Shinnar–Le Roux transform: from a pulse to two polynomials and back

The Shinnar–Le Roux (SLR) transform is a one-to-one map between a train of n hard pulses and a pair of polynomials A and B. The response of the spins at each offset can be read from the pair. A selective pulse is therefore designed by choosing B, finding a matching A, and converting the pair into flip angles and phases.

1. Premises and conventions

Premise 1. The spins are independent and do not relax or move during the sequence. In the rotating frame, with the counter-rotating field dropped, the Hamiltonian of a spin I is

ℋ = −ħ Ω·I,   Ω = (ω₁ cos θ, ω₁ sin θ, W).

Here ω₁ ≥ 0 is the nutation rate of the radio-frequency (RF) field, θ is its phase and W is the resonance offset. There is no quadrupolar or spin–spin term. In a constant gradient G along a coordinate ξ, with the carrier resonant at ξ = 0, the offset is W = γGξ, where γ is the gyromagnetic ratio.

Premise 2 (hard-pulse approximation). The pulse consists of n steps of length Δt. In step j the spin first precesses freely for Δt. It is then rotated instantaneously by the RF field, with phase θⱼ and flip angle φⱼ = ∫ω₁ dt taken over the step. We require 0 ≤ φⱼ < π, count phases modulo 2π, and set θⱼ = 0 when φⱼ = 0.

A star denotes the complex conjugate and † the adjoint. Matrices are written row by row. The transverse magnetization is Mxy = Mx + iMy, and a prime marks a value after the pulse. The precession angle per step is ψ = WΔt, and

z = exp(iψ),   z^(1/2) = exp(iψ/2).

Real offsets lie on the unit circle |z| = 1. On that circle A* means the conjugate of the value A(z).

2. Rotations as unitary matrices

The Heisenberg equation, with [Ix, Iy] = iIz and its cyclic permutations, gives dIx/dt = IyΩz − IzΩy and likewise for the other components. The magnetization M is proportional to ⟨I⟩, so

dM/dt = M × Ω.   (1)

The spin quantum number does not enter (1). We may therefore represent the motion of any spin with the Pauli matrices σ, by forming

M·σ = [[Mz, Mxy*], [Mxy, −Mz]].

The identity [Ω·σ, M·σ] = 2i(Ω × M)·σ turns (1) into d(M·σ)/dt = (i/2)[Ω·σ, M·σ]. Its solution is M′·σ = U(M·σ)U†, where dU/dt = (i/2)(Ω·σ)U and U starts as the unit matrix. The generator is anti-Hermitian and traceless, so U is unitary with determinant 1 and has the form

U = [[α, −β*], [β, α*]],   |α|² + |β|² = 1.   (2)

The numbers α and β are the Cayley–Klein parameters. The first column of U† is (α*, −β). The second row of U(M·σ) is (βMz + α*Mxy, βMxy* − α*Mz), and its first row is (αMz − β*Mxy, αMxy* + β*Mz). Multiplying each row into that column gives

Mxy′ = (α*)² Mxy − β² Mxy* + 2α*β Mz,   (3)

Mz′ = (|α|² − |β|²) Mz − α*β* Mxy − αβ Mxy*.   (4)

3. The forward transform

For a unit vector e, (e·σ)² = 1, and hence exp(iφ e·σ/2) = cos(φ/2) + i(e·σ) sin(φ/2). The two parts of step j are thus the precession P and the RF rotation Rⱼ:

P = [[z^(1/2), 0], [0, z^(−1/2)]],   Rⱼ = [[Cⱼ, −Sⱼ*], [Sⱼ, Cⱼ]],

Cⱼ = cos(φⱼ/2),   Sⱼ = i exp(iθⱼ) sin(φⱼ/2).   (5)

By (3), free precession multiplies Mxy by z⁻¹ = exp(−iWΔt).

The propagator after j steps is Uⱼ = RⱼPUⱼ₋₁, and by (2) its first column (αⱼ, βⱼ) determines it. Each P equals z^(1/2) times a diagonal matrix with entries 1 and z⁻¹. We take out the accumulated factor by defining

αⱼ = z^(j/2) Aⱼ,   βⱼ = z^(j/2) Bⱼ.

The matrix product then becomes the forward recursion

Aⱼ = Cⱼ Aⱼ₋₁ − Sⱼ* z⁻¹ Bⱼ₋₁,
Bⱼ = Sⱼ Aⱼ₋₁ + Cⱼ z⁻¹ Bⱼ₋₁,   (6)

starting from A₀ = 1 and B₀ = 0. It has three consequences.

First, A₁ = C₁ and B₁ = S₁ are constants, and each further step raises the degree in z⁻¹ by at most one. So Aₙ and Bₙ are polynomials in z⁻¹ of degree at most n − 1.

Second, |z^(j/2)| = 1 for real offsets, so (2) gives

|Aⱼ|² + |Bⱼ|² = 1 on |z| = 1.   (7)

Third, the term containing z⁻¹ contributes nothing to the constant term of Aⱼ. The constant term of Aₙ is therefore

a₀ = C₁C₂…Cₙ > 0,   (8)

where the sign follows from φⱼ < π.

From here on A and B without a subscript mean Aₙ and Bₙ. To first order in the flip angles, (6) reduces to Aⱼ = 1 and Bⱼ = Sⱼ + z⁻¹Bⱼ₋₁, so that

B ≈ (i/2) Σⱼ φⱼ exp(iθⱼ) z^(−(n−j)),   j = 1, …, n.   (9)

In this limit B is the Fourier sum of the RF waveform.

4. Excitation, inversion and the crushed echo

Start from equilibrium, with Mxy = 0 and Mz = M₀. The factor z^(n/2) cancels in α*β and in the moduli. Equations (3), (4) and (7) give

Mxy′ = 2(A*B) M₀,   Mz′ = (1 − 2|B|²) M₀.   (10)

Thus |B| is the sine of half the angle through which the magnetization is tipped from the field axis, and |Mxy′| = 2|B|√(1 − |B|²) M₀.

The echo needs one more premise.

Premise 3. Two identical crusher gradient lobes stand before and after the pulse. Each produces a precession angle χ, and χ is uniformly distributed over 2π among the spins that share an offset W.

Each lobe multiplies Mxy by exp(−iχ), so the first one multiplies Mxy* by exp(iχ). With Mxy and Mz now taken before the first lobe, (3) gives for the transverse magnetization after the second

exp(−2iχ)(α*)² Mxy − β² Mxy* + 2 exp(−iχ) α*β Mz.

The first and last terms average to zero over χ. What remains is

⟨Mxy′⟩ = −β² Mxy* = −zⁿ B² Mxy*.   (11)

The conjugation reverses the phase acquired before the pulse, which makes this term an echo. Its amplitude relative to |Mxy| is |B|², and zⁿ is a phase linear in the offset. The magnitudes of the excitation, inversion and echo profiles are all fixed by |B|.

5. The inverse transform

Call two polynomials in z⁻¹ an admissible pair of order j if their degrees are at most j − 1, they obey (7), and the first has a real, positive constant term. Section 3 shows that a pulse of n steps gives an admissible pair of order n. We now show that each such pair comes from one pulse and no other.

Write an admissible pair of order j as

Aⱼ = Σₖ aₖ z⁻ᵏ,   Bⱼ = Σₖ bₖ z⁻ᵏ,   k = 0, …, j − 1.

Since Rⱼ is unitary, (6) is inverted by

Aⱼ₋₁ = Cⱼ Aⱼ + Sⱼ* Bⱼ,
Bⱼ₋₁ = z(−Sⱼ Aⱼ + Cⱼ Bⱼ).   (12)

Bⱼ₋₁ may contain no positive power of z, so the constant term in the bracket must vanish: Cⱼb₀ = Sⱼa₀. Together with Cⱼ > 0 and Cⱼ² + |Sⱼ|² = 1, this has the single solution

Cⱼ = a₀/ρ,   Sⱼ = b₀/ρ,   ρ = √(a₀² + |b₀|²).   (13)

Comparison with (5) gives the flip angle and, for b₀ ≠ 0, the phase:

φⱼ = 2 arctan|b₀/a₀|,   θⱼ = arg(−ib₀/a₀).   (14)

For j ≥ 2 we must check that the new pair is admissible of order j − 1.

Degree of Bⱼ₋₁. The bracket in (12) has no constant term and has degree at most j − 1. Multiplication by z leaves degree at most j − 2.

Degree of Aⱼ₋₁. On the unit circle z* = z⁻¹, so the left side of (7) is a finite Fourier series in ψ. It equals 1, so the coefficient of each nonzero power of z vanishes. For the power z^(−(j−1)) this reads

a₀aⱼ₋₁ + b₀*bⱼ₋₁ = 0.

By (12) and (13), the coefficient of z^(−(j−1)) in Aⱼ₋₁ is this same sum divided by ρ. It vanishes, and Aⱼ₋₁ has degree at most j − 2.

Normalization. The map (12) is a unitary matrix followed by multiplication of one component by z. It preserves (7) on the unit circle.

Constant term. The constant term of Aⱼ₋₁ is (a₀² + |b₀|²)/ρ = ρ, which is positive.

The step can therefore be repeated for j = n, n − 1, …, 2. At j = 1 both polynomials are constants, (7) gives ρ = 1, and (12) returns A₀ = 1 and B₀ = 0. Each step was forced by (13), so the pulse exists and is unique. Under Premises 1 and 2 the transform is one-to-one, with no restriction to small flip angles.

6. Finding A from B

Choose B of degree at most n − 1 with |B| < 1 on the unit circle. Then 1 − |B|² is a strictly positive trigonometric polynomial of degree at most n − 1. By the Fejér–Riesz theorem it equals |A|² for a polynomial A in z⁻¹ of the same degree that has no zeros in the disc |z⁻¹| ≤ 1. The condition a₀ > 0 makes this A unique. It is called the minimum-phase factor, and with B it forms an admissible pair.

Since A has no zeros in the disc, its logarithm has a power series ln A = Σₖ cₖ z⁻ᵏ, with k ≥ 0 and c₀ real, that converges on the circle. There ln(1 − |B|²) = ln A + (ln A)*. Comparing Fourier coefficients, with integrals over −π ≤ ψ ≤ π, gives

c₀ = (1/4π) ∫ ln(1 − |B|²) dψ,
cₖ = (1/2π) ∫ ln(1 − |B|²) exp(ikψ) dψ,   k ≥ 1.   (15)

Differentiating A = exp(ln A) with respect to z⁻¹ and comparing powers gives the coefficients of A:

a₀ = exp(c₀),   k aₖ = Σₘ m cₘ aₖ₋ₘ,   m = 1, …, k.   (16)

A design thus consists of choosing B, computing A from (15) and (16), and running (12) to (14) from the last step to the first.

7. Illustration: a ⁷Li slice across an electrolyte cell

Take a model cell in which a uniform electrolyte fills the gap L = 2 mm between two plane electrodes. Its ⁷Li spins are assumed to obey Premise 1, and the pulse is a train as in Premise 2. The coordinate ξ runs along the electrode normal from the middle of the gap. The gradient is specified by the slope of the ⁷Li resonance frequency, κ = γG/2π = 5 kHz/mm.

We use n = 9 steps of Δt = 0.1 ms, lasting 0.90 ms in all. Since ψ = 2πκΔt ξ and A and B are periodic in ψ, the profile repeats over the distance D = 1/(κΔt) = 2.0 mm. This equals L, so the electrodes lie at ψ = ±π.

For a flip angle Φ = π/2 at the centre, choose

B = i sin(Φ/2) z⁻⁴ F,   F = (1 − s)³(1 + 3s),
s = sin²(ψ/2) = (2 − z − z⁻¹)/4.   (17)

F contains the powers z⁴ to z⁻⁴, so z⁻⁴F = Σₖ fₖ z⁻ᵏ has degree 8, and bₖ = ifₖ/√2. Because dF/ds = −12s(1 − s)², F has a flat top and falls monotonically from 1 at the centre to 0 at the electrodes. Hence |B|² ≤ 1/2, and section 6 applies.

|B| is even in ψ, so the cₖ and aₖ are real, while the bₖ are imaginary. The recursion (12) preserves this, and each θⱼ is 0 or π. We write a step with θⱼ = π as a negative flip angle. The first backward step gives φ₉ = 2 arctan(f₀/(√2 a₀)) = -1.06°. The table lists the full result. Its last column is the Fourier design from (9), scaled to the total angle Φ, whose angles are Φf₉₋ⱼ.

k    fₖ    aₖ    j    SLR angle (°)    Fourier angle (°)
0    -0.01172    0.89272    1    -1.06    -1.05
1    -0.03125    -0.15832    2    -3.02    -2.81
2    0.04688    -0.05428    3    3.65    4.22
3    0.28125    0.00699    4    25.52    25.31
4    0.42969    0.01520    5    39.83    38.67
5    0.28125    0.00531    6    25.52    25.31
6    0.04688    -0.00001    7    3.65    4.22
7    -0.03125    -0.00042    8    -3.02    -2.81
8    -0.01172    -0.00008    9    -1.06    -1.05

At ξ = 0 there is no precession and the rotations share one axis, so the signed angles add. The SLR angles sum to 90.0°, which is Φ.

Inserting (17) into (10) gives the profiles after excitation, and inserting it into (11) gives the echo when the same pulse stands between crushers:

|Mxy′| = F√(2 − F²) M₀,   Mz′ = (1 − F²) M₀,
⟨Mxy′⟩ = (F²/2) z Mxy*.   (18)

|ξ| (mm)    |Mxy′|/M₀    Mz′/M₀    echo amplitude F²/2
0    1    0    1/2
0.2    0.996    0.094    0.453
0.4    0.739    0.674    0.163
0.6    0.172    0.985    0.007
0.8    0.005    1.000    0
1.0    0    1    0

By (18), |Mxy′| falls to M₀/2 where F² = 1 − √3/2, which is at |ψ| = 1.502 rad. Applying the nine precessions and nine rotations of (1) directly at this offset gives |Mxy′| = 0.500 M₀ for the SLR angles and 0.468 M₀ for the Fourier angles.

The phase of the excited magnetization follows from (10) and (17) as π/2 − 4ψ − arg A. Near the centre A ≈ Σₖ aₖ − iψ Σₖ k aₖ, so arg A ≈ −τψ, with τ = (Σₖ k aₖ)/(Σₖ aₖ) = −0.229. The phase therefore has the slope −(4 − τ) in ψ. A reversed gradient of the same strength, applied for a time t, multiplies Mxy by exp(iWt) and cancels this slope when t = (4 − τ)Δt = 0.423 ms.

In the model cell the pulse and this rephasing lobe excite a central slice with a full width at half height of 0.956 mm in |Mxy′|. The phase is stationary at the centre of the slice, and the ⁷Li magnetization at both electrode planes is left at its equilibrium value.

The plot below shows the three profiles (18), which are even in ξ, from the middle of the gap to an electrode, for Φ = π/2, κ = 5 kHz/mm and Δt = 0.1 ms. The excited magnetization |Mxy′| has a flat top and falls to half height at the marked distance |ξ| = 0.478 mm, while Mz′ rises from 0 to M₀. At that distance the echo amplitude has already dropped from 1/2 to 0.067, so the same pulse selects a narrower slice in the echo than in excitation.

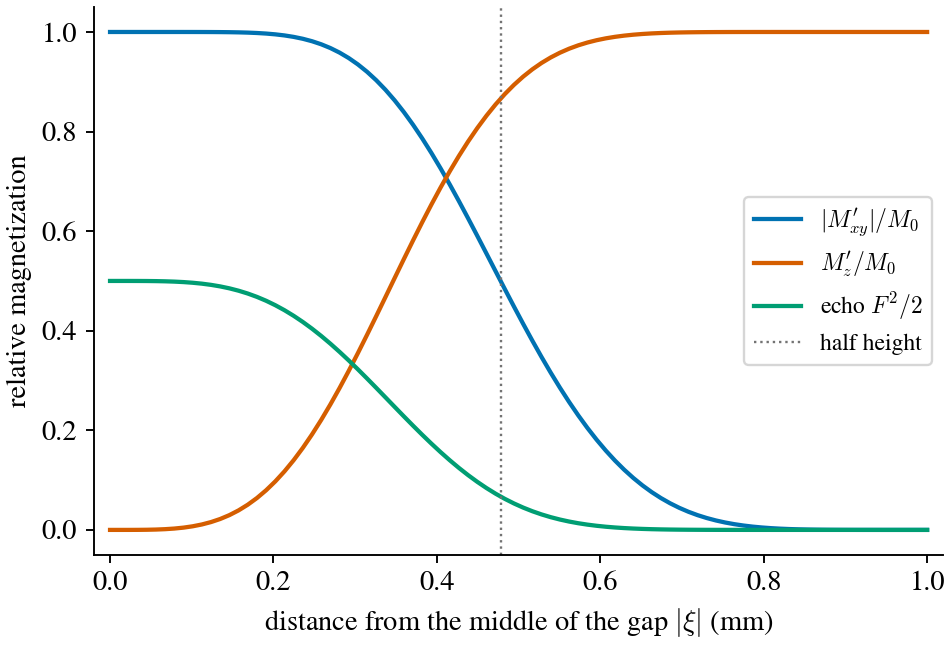

